# Backscatter from a thin membrane: the assumption of straight flight

## 1. The yield, and where the assumption enters

Electrons of kinetic energy $E$ enter a free-standing film at normal incidence. The film fills $0<z<t$ and holds $n$ randomly placed atoms per unit volume, each with nuclear charge $Ze$. Units are Gaussian. The electrons are nonrelativistic, the nuclei are fixed, the collisions are elastic and independent, and the energy stays at $E$ along the whole path. The direction of flight is described by $\mu$, the cosine of its angle with the $+z$ axis, so the beam starts with $\mu=1$. The backscatter yield $\eta_B$ is the fraction of the electrons that leave through the entrance face $z=0$.

Rutherford's cross section for a deflection by $\theta$ is $d\sigma/d\Omega=(Ze^2/4E)^2/\sin^4(\theta/2)$. An electron flying along the normal leaves the collision with $\mu=\cos\theta$. With $\sin^2(\theta/2)=(1-\mu)/2$ and $d\Omega=2\pi\,d\mu$,

$$\frac{d\sigma}{d\mu}=\frac{2\sigma_B}{(1-\mu)^2},\qquad \sigma_B=\frac{\pi Z^2e^4}{4E^2}. \tag{1}$$

The integral of (1) over $-1<\mu<0$ is $\sigma_B$, the cross section for scattering into the backward hemisphere.

Call a collision *hard* if $\cos\theta<\mu_h$, where $\mu_h$ is a fixed number between 0 and 1 that will drop out. Let $P(z,\mu)$ be the probability that an electron at depth $z$ with direction $\mu$ ends by leaving through the entrance face. Counting the histories with one hard collision in an undepleted beam gives

$$\eta_B=n\int_0^t dz\int_{-1}^{\mu_h}d\mu\,\frac{d\sigma}{d\mu}\,P(z,\mu). \tag{2}$$

Now assume **straight flight**: apart from its one hard collision, the electron is not deflected. Then $P=\Theta(-\mu)$, with $\Theta$ the unit step function, and the yield is

$$\eta_0=nt\sigma_B=\frac{\pi ntZ^2e^4}{4E^2}. \tag{3}$$

It is linear in $t$ and falls as $1/E^2$.

> **Predict.** Straight flight was used twice on the way to (3). Find both places before reading on.

It was used on the **way out**, where $P=\Theta(-\mu)$ lets the sign of $\mu$ just after the collision decide the exit face. It was also used on the **way in**, where (2) takes each electron to reach its hard collision along the normal. We now drop straight flight in both places and keep the other premises.

## 2. Describing the small deflections

Equation (1) diverges as $\mu\to1$, so the small deflections need a model of screening. We assume the form

$$\frac{d\sigma}{dq}=\frac{2\sigma_B}{(q+2\kappa)^2},\qquad q=1-\cos\theta,$$

where $\kappa\ll1$ is an assumed screening parameter. For hard collisions we set $\kappa=0$ and keep (1). Integration over $0<q<2$ gives the total elastic cross section $\sigma_B/[\kappa(1+\kappa)]$.

The transport cross section weights each deflection with $q$. The deflections up to an angle $\theta$ contribute $2\sigma_B\Lambda(\theta)$ to it, where

$$\Lambda(\theta)=\int_0^{q}\frac{q'\,dq'}{(q'+2\kappa)^2}=\ln\left(1+\frac{q}{2\kappa}\right)-\frac{q}{q+2\kappa}. \tag{4}$$

Write $\Lambda$ without an argument for the full Coulomb logarithm, $\Lambda(\pi)=\ln(1+1/\kappa)-1/(1+\kappa)$. The transport mean free path is then $\lambda_{\rm tr}=1/(2n\sigma_B\Lambda)$.

As $\kappa\to0$, $\Lambda$ grows without bound, while the part supplied by deflections beyond a fixed angle tends to the finite value $\ln(2/q)$. We work to leading order in $1/\Lambda$, taking $\kappa\to0$ at fixed $t/\lambda_{\rm tr}$. At this order $\lambda_{\rm tr}$ is set by small deflections, and we treat them as a diffusion of the direction over the unit sphere. Along the path length $s$, a distribution $\phi$ of directions obeys

$$\frac{\partial\phi}{\partial s}=D\,\frac{\partial}{\partial\mu}\left[(1-\mu^2)\frac{\partial\phi}{\partial\mu}\right].$$

Multiplying by $\mu$ and integrating by parts gives $d\langle\mu\rangle/ds=-2D\langle\mu\rangle$. The collisions themselves give $d\langle\mu\rangle/ds=-\langle\mu\rangle/\lambda_{\rm tr}$, so $D=1/(2\lambda_{\rm tr})$. The small parameter of the problem is

$$\tau=Dt=\frac{t}{2\lambda_{\rm tr}}=\Lambda\eta_0 . \tag{5}$$

The probability of a hard collision in one crossing is of order $\eta_0=\tau/\Lambda$. Second hard collisions and the depletion of the beam are therefore of higher order in $1/\Lambda$, and we continue to count one hard collision per history.

## 3. Which electrons change their exit face?

> **Predict.** Diffusion across the film builds up a mean square angle of order $\tau$. Is the relative correction to $\eta_0$ therefore of order $\tau$? Think about an electron that leaves its hard collision almost parallel to the film.

Such an electron has a path of order $t/|\mu|$ ahead of it. Near $\mu=0$ diffusion gives $\langle(\Delta\mu)^2\rangle=2Ds$, so over this path the variance of $\mu$ grows to order $\tau/|\mu|$. The sign of $\mu$ can reverse when that variance is comparable with $\mu^2$, which means

$$|\mu|\sim\tau^{1/3}.$$

Within this **grazing band** the exit face is uncertain, and $P$ differs from the step function by an amount of order one. The cross section (1) is finite at $\mu=0$. The number of hard collisions that feed the band, relative to $\eta_0$, is thus of order $\tau^{1/3}$.

> **Predict.** Is the correction then of order $\tau^{1/3}$? And does the band raise the yield or lower it?

Write $P=\Theta(-\mu)+Q$. The reflection $z\to t-z$, $\mu\to-\mu$ exchanges the two faces, and each electron leaves through one of them. Hence $P(z,\mu)+P(t-z,-\mu)=1$, or

$$Q(z,\mu)=-Q(t-z,-\mu).$$

Insert $P$ into (2), put $x=z/t$, and expand the Rutherford weight about $\mu=0$. The relative change of the yield on the way out is

$$\delta_1=\int_0^1dx\int d\mu\,\left(2+4\mu+6\mu^2+\dots\right)Q . \tag{6}$$

For $\tau^{1/3}\ll\mu_h$ the band lies well inside the limits of integration, which can be taken as symmetric. By the antisymmetry of $Q$, the even powers of $\mu$ then integrate to zero. In particular the term of order $\tau^{1/3}$ vanishes: a source uniform in $\mu$ would lose as many backward electrons as it gains forward ones.

The first surviving term is $4\mu Q$. Since $0\le P\le1$, we have $Q\ge0$ for $\mu>0$ and $Q\le0$ for $\mu<0$, so $\mu Q$ is nowhere negative. **The yield rises**, because Rutherford scattering puts more electrons just forward of the film plane than just backward of it. One factor $\tau^{1/3}$ comes from the width of the band and another from the weight $\mu$, so $\delta_1$ is of order $\tau^{2/3}$.

## 4. The equation for the grazing band

To find the coefficient we need $P$. During a short path $ds$ the depth changes by $\mu\,ds$ and the direction diffuses. The exit probability at the start equals the average of the exit probabilities after the step, so

$$\mu\frac{\partial P}{\partial z}+D\frac{\partial}{\partial\mu}\left[(1-\mu^2)\frac{\partial P}{\partial\mu}\right]=0 .$$

Introduce the scaled direction $v=\mu/\tau^{1/3}$. The factor $1-\mu^2=1-\tau^{2/3}v^2$ becomes 1 at leading order, and $v$ runs over the whole real line. What remains has no parameter:

$$v\frac{\partial P}{\partial x}+\frac{\partial^2P}{\partial v^2}=0,\qquad P(0,v<0)=1,\quad P(1,v>0)=0 . \tag{7}$$

The boundary conditions say that an electron at a face and heading outward has left. Far outside the band, $P$ tends to 0 for $v\to+\infty$ and to 1 for $v\to-\infty$. In these variables the leading term of (6) is

$$\delta_1=4\tau^{2/3}\int_0^1 j\,dx,\qquad j=\int_{-\infty}^{\infty}vQ\,dv .$$

> **Predict.** How does $j$ depend on the depth $x$? Integrate (7) over $v$.

The step function does not depend on $x$, so $dj/dx=\int v\,\partial_xP\,dv$. By (7) this is minus the difference of $\partial_vP$ between $v=+\infty$ and $v=-\infty$, which is zero. Thus $j$ is the same at all depths. We evaluate it at the entrance face, where $Q=0$ for $v<0$:

$$\delta_1=4j\,\tau^{2/3},\qquad j=\int_0^\infty v\,P(0,v)\,dv . \tag{8}$$

## 5. Solving for the exit probability

### A building block

Take $v>0$ and look for a function $F(\xi,v)$ of the distance $\xi$ to a plane lying ahead of the electron. Since $\xi$ decreases as $x$ grows, (7) becomes $v\,\partial_\xi F=\partial_v^2F$. This equation is unchanged when $v$ is multiplied by a constant and $\xi$ by its cube. We therefore try a function of $u=v^3/(9\xi)$ and obtain

$$u\frac{d^2F}{du^2}+\left(u+\frac23\right)\frac{dF}{du}=0 .$$

It follows that $dF/du\propto u^{-2/3}e^{-u}$. The solution that equals 1 at $v=0$ and vanishes as $\xi\to0$ is

$$F=\frac{\Gamma(1/3,u)}{\Gamma(1/3)},\qquad \frac{\partial F}{\partial v}=-\left(\frac{3}{\xi}\right)^{1/3}\frac{e^{-u}}{\Gamma(1/3)}, \tag{9}$$

where $\Gamma(a,u)$ is the upper incomplete gamma function. By these boundary values, $F$ is the probability that the electron turns parallel to the film before it has advanced by $\xi$.

### Joining the two directions

Superpose such blocks, with a weight $w(y)$ for the plane at scaled depth $y$:

$$P(x,v)=\int_x^1w(y)\,F(y-x,v)\,dy\qquad(v>0),$$

$$P(x,v)=1-\int_0^xw(y)\,F(x-y,|v|)\,dy\qquad(v<0).$$

Each expression solves the differential equation in (7) and meets the boundary condition for its sign of $v$.

> **Predict.** Two conditions at $v=0$ fix $w$. What are they?

First, $P$ is continuous there. Since $F=1$ at $v=0$, this requires $\int_0^1w\,dy=1$. Second, $\partial_vP$ is continuous, because a kink would put a delta function into $\partial_v^2P$ that nothing in (7) balances. With the slope from (9), the second condition reads

$$\int_0^x\frac{w(y)\,dy}{(x-y)^{1/3}}=\int_x^1\frac{w(y)\,dy}{(y-x)^{1/3}}\qquad(0<x<1). \tag{10}$$

The symmetry between the faces suggests the trial form $w\propto[y(1-y)]^{-b}$. Substitute $y=xr/N$ with $N=1-x+xr$, which sends $y=0,x,1$ to $r=0,1,\infty$. Then

$$1-y=\frac{1-x}{N},\qquad y-x=\frac{x(1-x)(r-1)}{N},\qquad dy=\frac{x(1-x)}{N^2}\,dr .$$

> **Predict.** Which exponent $b$ removes $N$ from the integrands of (10)?

The power of $N$ is $2b+\tfrac13-2$, which vanishes for $b=\tfrac56$. With this choice both integrands become

$$[x(1-x)]^{-1/6}\;r^{-5/6}\,|1-r|^{-1/3}\,dr ,$$

taken over $0<r<1$ on the left and over $r>1$ on the right. The change $r\to1/r$ turns the second integral into the first, so (10) holds at each $x$. In terms of Euler's beta function $\mathrm B(a,b)=\Gamma(a)\Gamma(b)/\Gamma(a+b)$, the normalised weight is

$$w(y)=\frac{[y(1-y)]^{-5/6}}{\mathrm B(1/6,1/6)} .$$

### The coefficient

An integration by parts, with the slope from (9), gives

$$\int_0^\infty vF(\xi,v)\,dv=\frac{3^{4/3}\,\xi^{2/3}}{2\,\Gamma(1/3)} .$$

At the entrance face $\xi=y$, so (8) needs the average of $y^{2/3}$ with the weight $w$. This average is $\mathrm B(5/6,1/6)/\mathrm B(1/6,1/6)$. The reflection formula of the gamma function gives $\mathrm B(5/6,1/6)=\pi/\sin(\pi/6)=2\pi$, and $\mathrm B(1/6,1/6)=\Gamma(1/6)^2/\Gamma(1/3)$. Therefore $j=3^{4/3}\pi/\Gamma(1/6)^2$, and

$$\delta_1=C\,\tau^{2/3},\qquad C=\frac{4\pi\,3^{4/3}}{\Gamma(1/6)^2}. \tag{11}$$

Numerically, $j$ = 0.439 and $C$ = 1.75.

## 6. The way in

> **Predict.** Before its hard collision the electron is also deflected slightly. Does this change the yield at order $\tau^{2/3}$ too, or at a higher order?

Let the electron arrive with direction cosine $\mu_0>0$ and leave with $\mu<0$, at a relative azimuth $\varphi$. The deflection angle obeys

$$\cos\theta=\mu\mu_0+\sqrt{(1-\mu^2)(1-\mu_0^2)}\,\cos\varphi .$$

The average of $(1-\cos\theta)^{-2}$ over $\varphi$ is $(1-\mu\mu_0)/(\mu_0-\mu)^3$. The cross section for being sent toward the entrance face is thus

$$2\sigma_B\int_{-1}^0\frac{1-\mu\mu_0}{(\mu_0-\mu)^3}\,d\mu=\frac{\sigma_B}{\mu_0^2}.$$

The tilted electron also travels a path $dz/\mu_0$ in crossing a layer $dz$. Its probability of backscattering per unit depth is $n\sigma_B/\mu_0^3$, or $n\sigma_B[1+3(1-\mu_0)]$ to first order in $1-\mu_0$.

From $d\langle\mu\rangle/ds=-2D\langle\mu\rangle$, the beam at depth $z$ has $\langle1-\mu_0\rangle=2Dz$ to first order. Averaging over the thickness gives the relative change

$$\delta_2=\frac1t\int_0^t6Dz\,dz=3\tau . \tag{12}$$

The incoming path is of order $t$, without the long grazing flights of the way out, and its effect is of higher order than (11).

Three contributions have been left out, each of order $\tau^{4/3}$. The cubic term in (6) carries four powers of the band width. The factor $1-\mu^2$ changes $\delta_1$ by a relative amount of order $\tau^{2/3}$. The spread of the incoming beam, of order $\tau$, acts on a band of width $\tau^{1/3}$. At leading order in $1/\Lambda$ the yield is therefore

$$\eta_B=\frac{\pi ntZ^2e^4}{4E^2}\left[1+C\tau^{2/3}+3\tau+O(\tau^{4/3})\right],\qquad \tau=\frac{t}{2\lambda_{\rm tr}} . \tag{13}$$

## 7. The size of the correction

Take $t$ = 10 nm, $E$ = 50 keV and the nuclear charge of gold, $Z$ = 79. Assume a number density $n$ = 6 × 10²² cm$^{-3}$ and a screening parameter $\kappa$ = 0.002. The results below belong to this model film with its nonrelativistic cross section.

Equation (1) gives $\sigma_B$ = 4.07 × 10⁻⁶ nm$^2$, and the straight-flight yield is $\eta_0$ = 0.244 %. The mean number of elastic collisions along a path $t$ is $\eta_0/[\kappa(1+\kappa)]$ = 1.22. An electron thus collides more than once on average, although fewer than one in a hundred are backscattered.

The Coulomb logarithm is $\Lambda$ = 5.22, so $\lambda_{\rm tr}$ = 393 nm and $\tau$ = 0.0127. The scale of the grazing band is $\tau^{1/3}$ = 0.233, and the corresponding path is $t/\tau^{1/3}$ = 42.8 nm.

> **Predict.** The thickness is 2.55 % of the transport mean free path. Is the first correction smaller or larger than this percentage? By what factor does it grow when the thickness is doubled?

It is more than three times this percentage. By (11), doubling the thickness multiplies it by 1.59, while $\delta_2$ doubles.

| Quantity | $t$ = 10 nm | $t$ = 20 nm |
|---|---|---|
| Straight-flight yield $\eta_0$ | 0.244 % | 0.488 % |
| Way out, $\delta_1$ | 9.6 % | 15.2 % |
| Way in, $\delta_2$ | 3.8 % | 7.6 % |
| Corrected yield $\eta_0(1+\delta_1+\delta_2)$ | 0.277 % | 0.599 % |

At both thicknesses the way out gives the larger term. The corrected yield grows faster than linearly, with the local exponent

$$\frac{d\ln\eta_B}{d\ln t}=1+\frac{\tfrac23\delta_1+\delta_2}{1+\delta_1+\delta_2},$$

which is 1.09 at 10 nm. At fixed $\Lambda$, (13) depends on thickness and energy through the combination $t/E^2$. The local exponent of $E$ is then −2.18, whereas (3) falls as $1/E^2$.

> **Predict.** We put the whole of $\Lambda$ into the diffusion constant. Which way does $\delta_1$ move if deflections wider than the band are left out of $D$, and by how much?

By (9), the band is cut off by the factor $e^{-\mu^3/(9\tau)}$ at $\xi=1$, so we place its edge at $\mu_c=(9\tau)^{1/3}$ = 0.486. A deflection by $\theta$ changes $\mu$ by at most $\theta$. Keeping the deflections with $\theta<\mu_c$ replaces $\Lambda$ by $\Lambda(\mu_c)$ = 2.43 from (4). Since $\delta_1\propto\Lambda^{2/3}$, the correction falls from 9.6 % to 5.8 %.

The ratio $\Lambda(\mu_c)/\Lambda$ tends to 1 as $\kappa\to0$ at fixed $\tau$, so the two choices agree at leading order in $1/\Lambda$. For the model film they differ by an amount comparable with $\delta_2$. The first correction, about a tenth of $\eta_0$ with the full $\Lambda$, is thus a leading-logarithm value with this sensitivity to the cutoff.

The thickness $t$ is varied in the plot, which shows the corrections for the model film on logarithmic axes, with $E$ = 50 keV, $\kappa$ = 0.002 and $Z$ and $n$ held fixed. With the full $\Lambda$, $\delta_1$ and $\delta_2$ are straight lines of slope 2/3 and 1, so the thinner the film, the more the way out dominates. Replacing $\Lambda$ by $\Lambda(\mu_c)$ lowers $\delta_1$ but leaves it above $\delta_2$ over the whole range shown.

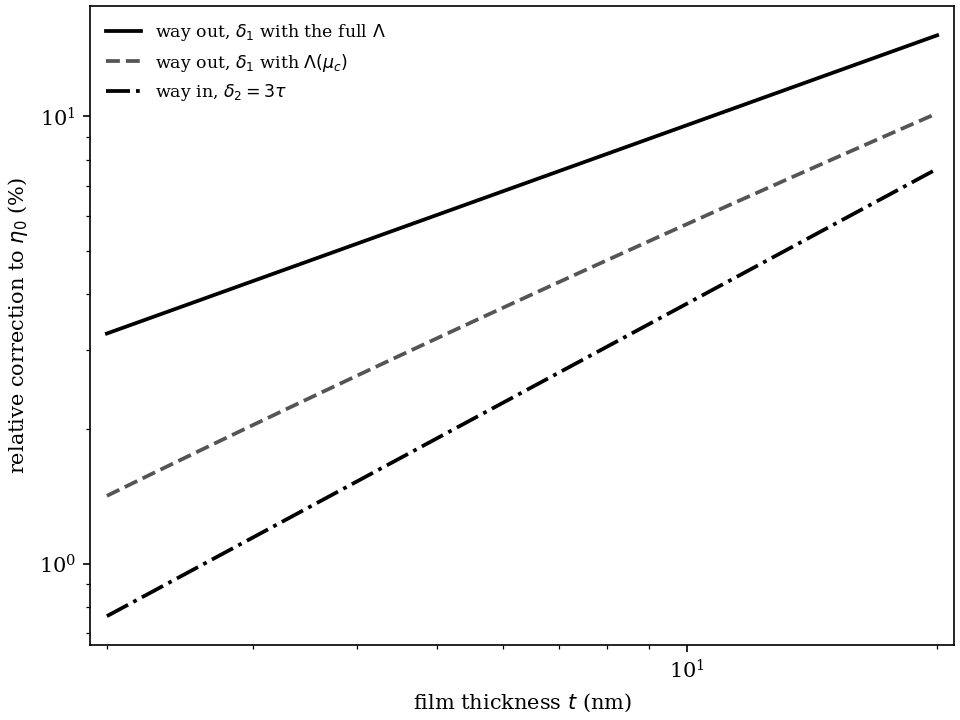

## 8. Range of validity

Equation (13) rests on normal incidence, a free-standing film of randomly placed atoms, and independent elastic collisions with the nonrelativistic Rutherford cross section at large angles. It takes the energy as constant over the grazing path, which requires $t/\tau^{1/3}$ to lie far below the electron range. It uses the limit $\kappa\to0$ at fixed $\tau$, to treat the small deflections as diffusion and to count one hard collision per history. This means $\Lambda\gg1$ and a band far wider than the screening angle, $\tau^{1/3}\gg2\sqrt\kappa$, with $\Lambda(\mu_c)/\Lambda$ close to 1. It also uses $\tau^{1/3}\ll1$, to expand the Rutherford weight across the band. Under these premises the first correction to the straight-flight yield is positive and proportional to $(t/\lambda_{\rm tr})^{2/3}$.